MAXIMUM MASK WIDTH FOR SELECTIVE GROWTH: In ON SiO₂ BETWEEN InAs OPENINGS

1. Model and claim

I take a straight SiO₂ stripe of width w, endless along y, with an InAs opening along each long edge. The coordinate x runs across the stripe from its centre line, so the mask occupies −w/2 < x < w/2. Nothing depends on y. My symbols are:

n(x)   In adatoms per unit area of mask
J      In atoms that become adatoms, per unit area and time, uniform over the mask
τ      mean time to desorption of an adatom that is not captured earlier
D      diffusion coefficient of an In adatom on the mask
l      diffusion length, defined by l = √(Dτ)
n_c    adatom density at which parasitic nucleation begins
θ      the ratio n_c/(Jτ)

The openings are perfect sinks: an adatom that reaches an edge is incorporated and does not return. The arsenic supply is held fixed, and its influence is contained in τ, D and n_c. I call the stripe selective if n stays below n_c at every point of the mask.

The claim has two parts. The steady density peaks on the centre line, with the value

n_peak = Jτ [1 − sech(w/2l)].   (1)

For n_c < Jτ, selectivity therefore requires

w < w_max = 2l arcosh[1/(1 − n_c/(Jτ))].   (2)

For n_c ≥ Jτ, every finite width is selective.

I derive this twice. The first route balances atoms in a thin strip of mask and solves a boundary-value problem. The second follows single adatoms on a lattice and counts their fates, without a differential equation.

2. Route 1: local balance of atoms

The equation

The adatom current in the x direction is j = −D dn/dx. Consider a strip between x and x + dx. Per unit length along y, it gains J dx from the beam, loses (n/τ) dx by desorption, and loses (dj/dx) dx by net outflow. In the steady state these terms cancel:

D d²n/dx² − n/τ + J = 0,   n(−w/2) = n(w/2) = 0.   (3)

The zero edge values express the perfect sinks.

The solution

I introduce the deficit u = Jτ − n, the amount by which the density falls short of Jτ. Equation (3) becomes

l² d²u/dx² = u,   u(−w/2) = u(w/2) = Jτ.

The function u = A cosh(x/l) satisfies the equation, and both edge conditions give A = Jτ/cosh(w/2l). Hence

n(x) = Jτ [1 − cosh(x/l)/cosh(w/2l)].   (4)

There is no second solution. If there were, the difference v of the two would obey l²v″ = v and vanish at both edges. Multiplying by v and integrating by parts across the stripe gives −l² ∫(v′)² dx = ∫v² dx. The left side is not positive and the right side is not negative, so v = 0.

The peak

The slope of (4) is

dn/dx = −(Jτ/l) sinh(x/l)/cosh(w/2l).

It is positive for x < 0 and negative for x > 0. The maximum therefore lies at x = 0, where (4) reduces to (1).

I check (4) by counting atoms. Per unit length of stripe, the two edges collect

2D |dn/dx| at x = w/2, which equals 2Jl tanh(w/2l).

Desorption removes

∫(n/τ) dx = J [w − 2l tanh(w/2l)].

The sum is Jw, the full supply from the beam. The captured share of the landed atoms is (2l/w) tanh(w/2l).

The width limit

Selectivity means n_peak < n_c. With (1) this reads

sech(w/2l) > 1 − θ.

If θ ≥ 1, the right side is zero or negative while the left side is positive, so every finite width passes. If 0 < θ < 1, both sides are positive and I may invert them:

cosh(w/2l) < 1/(1 − θ).

Since cosh increases for positive argument, this is equivalent to w/2l < arcosh[1/(1 − θ)], which is (2). The inequality is strict because nucleation begins when the density reaches n_c.

Numbers for a model mask

I set the flux to J = 5 × 10¹³ cm⁻² s⁻¹. The surface parameters are assumed: τ = 1 ms, D = 4 × 10⁻⁷ cm² s⁻¹ and n_c = 2 × 10¹⁰ cm⁻². The widths below belong to this model mask.

Diffusion length:            l = 200 nm
Density without sinks:       Jτ = 5.00 × 10¹⁰ cm⁻²
Threshold ratio:             θ = 0.400
Maximum width:               w_max = 439 nm
Captured share at w_max:     0.728

Two stripes show the two sides of the limit. For w = 300 nm, equation (1) gives n_peak = 1.14 × 10¹⁰ cm⁻², which is below n_c. For w = 600 nm it gives 2.87 × 10¹⁰ cm⁻², which is above n_c.

On the wider stripe, the profile (4) exceeds n_c for |x| < x_c, where

cosh(x_c/l) = (1 − θ) cosh(w/2l).

The band that exceeds the threshold is 2x_c = 351 nm wide. This describes the profile (4) without capture by parasitic islands, since (3) contains no such loss.

Why two isolated edges give too small a limit

Let s be the distance from one edge, and let w grow without bound at fixed s. Then cosh((w/2 − s)/l)/cosh(w/2l) tends to exp(−s/l), and (4) becomes

n = Jτ [1 − exp(−s/l)].

This stays below n_c up to the distance d = l ln[1/(1 − θ)]. Placing two such margins side by side would suggest a maximum width of 2d. The actual limit follows from arcosh z = ln[z + √(z² − 1)] with z = 1/(1 − θ):

w_max = 2d + 2l ln[1 + √(θ(2 − θ))].   (5)

The extra term is positive because each edge also drains the region that the other edge serves. For the model mask, 2d = 204 nm, and the extra term contributes 235 nm.

3. Route 2: the fate of single adatoms

The walk

I now divide the mask into columns parallel to y, with spacing b. Column i lies at x = ib. The sinks are columns −N and N, so w = 2Nb. An adatom on a mask column hops left at rate ν, hops right at rate ν, and desorbs at rate 1/τ. Its mean square displacement along x grows as 2νb²t while it remains on the surface away from the sinks. Comparison with 2Dt gives D = νb².

Density equals flux times length of stay

Let g(i,j,t) be the probability that an adatom which landed on column j is on column i a time t later. A path from j to i with m hops at specified times has the probability density

ν^m exp[−(2ν + 1/τ)t].

The reversed path has the same m and the same t, and therefore the same density. Summing over all paths that stay on the mask gives

g(i,j,t) = g(j,i,t).   (6)

The density on column i collects everything that landed earlier, on any column:

n_i = J Σ_j ∫ g(i,j,t) dt = J Σ_j ∫ g(j,i,t) dt,   t from 0 to ∞.

In the last form, the sum over j is the probability that an adatom which landed on column i is still somewhere on the mask at time t. Its time integral is the mean length of stay T_i of that adatom. Hence

n_i = J T_i.   (7)

The question about a density has become a question about one adatom: how long does it stay on the mask?

Length of stay from the chance of capture

While the adatom is on the mask, it desorbs at the constant rate 1/τ. The probability that it ends by desorption is therefore T_i/τ. Let P_i be the probability that it ends in a sink. These are its two possible ends, so P_i + T_i/τ = 1 and

T_i = τ(1 − P_i).   (8)

The chance of advancing one column

To find P_i, I first remove the sinks and let the same walk run on an endless lattice. Let q be the probability that the adatom reaches the next column to the right before it desorbs. Its first event is a hop right, a hop left or desorption. After a hop left it must advance two columns. Each advance has probability q, because the walk has no memory. Thus

q = (ν + νq²)/(2ν + 1/τ),

which rearranges to

q + 1/q = 2 + 1/(ντ) = 2 + b²/l².   (9)

The two roots are reciprocals of each other and differ from 1. A probability cannot exceed 1, so q is the smaller root. I write q = exp(−b/λ). Equation (9) becomes 4 sinh²(b/2λ) = b²/l², and therefore

λ = b/[2 arsinh(b/2l)].   (10)

For b → 0 at fixed l, arsinh(b/2l) tends to b/2l, so λ → l.

Two sinks from one-sided passages

Let P₊ and P₋ be the probabilities that an adatom from column i reaches column N first, or column −N first, before desorption. On the endless lattice it reaches column N at some time with probability q^(N−i). It does so either without touching column −N before, or by touching column −N first and then advancing 2N columns:

q^(N−i) = P₊ + P₋ q^(2N).

The mirror image of this argument gives

q^(N+i) = P₋ + P₊ q^(2N).

I add the two lines and divide by 1 + q^(2N). With P_i = P₊ + P₋, this yields

P_i = (q^i + q^(−i))/(q^N + q^(−N)).   (11)

The numerator equals 2 + (q^(i/2) − q^(−i/2))². It is smallest at i = 0. An adatom that lands on the centre column thus has the smallest chance of capture and, by (8), the longest stay. By (7), the density peaks there.

The smallest lattice tests the chain. For N = 1 there is one mask column, and every event ends the stay, so T₀ = 1/(2ν + 1/τ). Equations (8), (9) and (11) give T₀ = τ[1 − 2/(q + 1/q)] = τ[1 − 2/(2 + 1/(ντ))], which is the same value.

The width limit without hyperbolic functions

Let Q = q^N = exp(−w/2λ), which lies between 0 and 1. From (7), (8) and (11), the centre density is

n_peak = Jτ [1 − 2Q/(1 + Q²)] = Jτ (1 − Q)²/(1 + Q²).   (12)

With r = 1 − θ, the requirement n_peak < n_c becomes

rQ² − 2Q + r < 0.

For r ≤ 0 this holds for every positive Q, so every finite width passes. For 0 < r < 1 it holds between the two roots [1 ± √(1 − r²)]/r. Their product is 1, so the smaller root lies below 1 and the larger one above. Since Q < 1, the condition is that Q exceeds the smaller root. Equivalently, 1/Q must stay below the larger root:

exp(w/2λ) < [1 + √(1 − r²)]/r.

Taking the logarithm gives

w < 2λ ln{[1 + √(1 − r²)]/r} = 2λ arcosh(1/r).   (13)

In the limit b → 0 at fixed D, τ and w, λ becomes l. Equation (12) then becomes (1), because 2Q/(1 + Q²) = sech(w/2l), and (13) becomes (2). This completes the second derivation.

At finite column spacing, (13) has the form of (2) with λ in place of l. Expanding (10) for small b/l gives λ/l − 1 ≈ b²/(24l²). For an assumed spacing b = 0.5 nm, the model mask has λ/l − 1 = 2.6 × 10⁻⁷, and its width limit shifts by the same fraction.

What the length of stay says about the start of growth

Suppose the mask is bare when the beam is switched on at time zero. The density at time t contains the atoms that landed since then, so the time integral leading to (7) runs from 0 to t. Its integrand is positive. The density therefore rises toward J T_i from below and does not overshoot. A stripe that satisfies (2) in the steady state also stays below n_c during the rise.

What the length of stay says about τ

Let S(t) be the probability that a walk from the centre, with desorption switched off, has not yet reached a sink at time t. Desorption multiplies this by exp(−t/τ), so the stay from the centre is

T = ∫ S(t) exp(−t/τ) dt,   t from 0 to ∞.

At fixed D, this grows with τ. A longer residence time raises the peak density and lowers w_max, although it increases l. For τ → ∞, expansion of (1) gives T → w²/(8D). Every finite τ gives a smaller T, so at the limiting width n_c < J w_max²/(8D), or

w_max > √(8Dn_c/J).   (14)

For the model mask, the right side is 358 nm. Doubling τ at fixed J, D and n_c changes w_max from 439 nm to 392 nm. A larger D acts the other way: w_max grows as √D at fixed J, τ and n_c.

The flux enters through θ alone when τ, D and n_c are fixed. Differentiating (2) gives the local exponent

p = −d ln w_max/d ln J = θ/{(1 − θ) √(θ(2 − θ)) arcosh[1/(1 − θ)]}.

For the model mask, p = 0.759. The width limits at three fluxes are:

J/2:   917 nm
J:     439 nm
2J:    277 nm

At or below J = n_c/τ = 2.00 × 10¹³ cm⁻² s⁻¹, the model places no limit on the width.

J is varied in the plot from just above n_c/τ upward, with τ = 1 ms, D = 4 × 10⁻⁷ cm² s⁻¹ and n_c = 2 × 10¹⁰ cm⁻² held fixed. The width limit (2) climbs steeply as J falls toward n_c/τ, and at high flux it approaches the lower bound (14) from above.

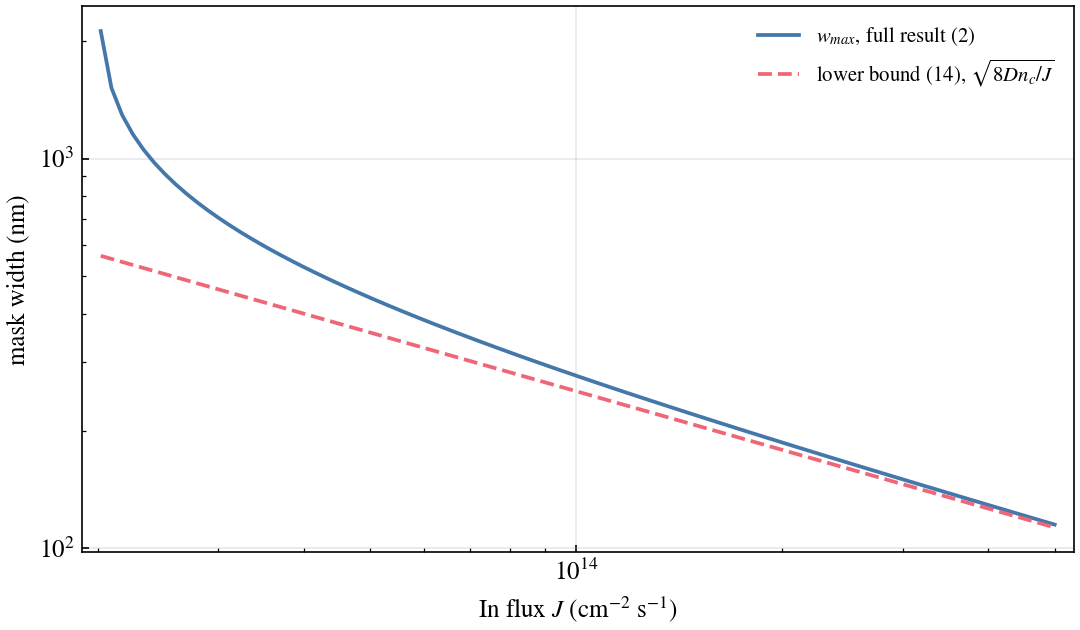

4. What each route assumes

Premises common to both

The stripe is straight and endless, and the beam supplies it uniformly. D and τ are the same at every point of the mask. Adatoms do not interact while the density is below n_c, so neither route contains a loss by pairing or by capture at islands. Both routes treat nucleation as a sharp local threshold, with n_c independent of w, J and position. The step from (1) to (2) rests on this threshold.

Premises of route 1

Route 1 assumes that n is a smooth function of x and that the current is proportional to its gradient. It assumes a loss rate n/τ, proportional to the local density. It does not specify how an adatom hops. It needs no symmetry between forward and reversed paths, and it does not follow the history of any atom.

The perfect sink enters as the edge condition n = 0. I can see its role by holding both edges at a density n_e instead, with 0 < n_e < n_c < Jτ. The deficit at the edges is then Jτ − n_e, and the steps from (3) to (4) give

n_peak = Jτ − (Jτ − n_e) sech(w/2l),

w < 2l arcosh[(Jτ − n_e)/(Jτ − n_c)].

The argument of arcosh is smaller than in (2), so leaky sinks of this kind narrow the allowed stripe. For an assumed n_e = 5 × 10⁹ cm⁻², the model limit falls to 385 nm.

Premises of route 2

Route 2 assumes hops between neighbouring columns, with equal rates to the left and to the right. It assumes that hopping and desorption have no memory. Equal hop rates give the path symmetry (6), on which n_i = J T_i rests. The constant desorption rate gives T_i = τ(1 − P_i). The missing memory allows the one-column probabilities to be multiplied.

The perfect sink enters as a rule for one atom: its first arrival at an edge column ends its stay. No gradient law is assumed. The diffusion coefficient enters through D = νb², and the continuum result requires the limit b → 0. Before that limit, the route gives the lattice result (13), with λ from (10).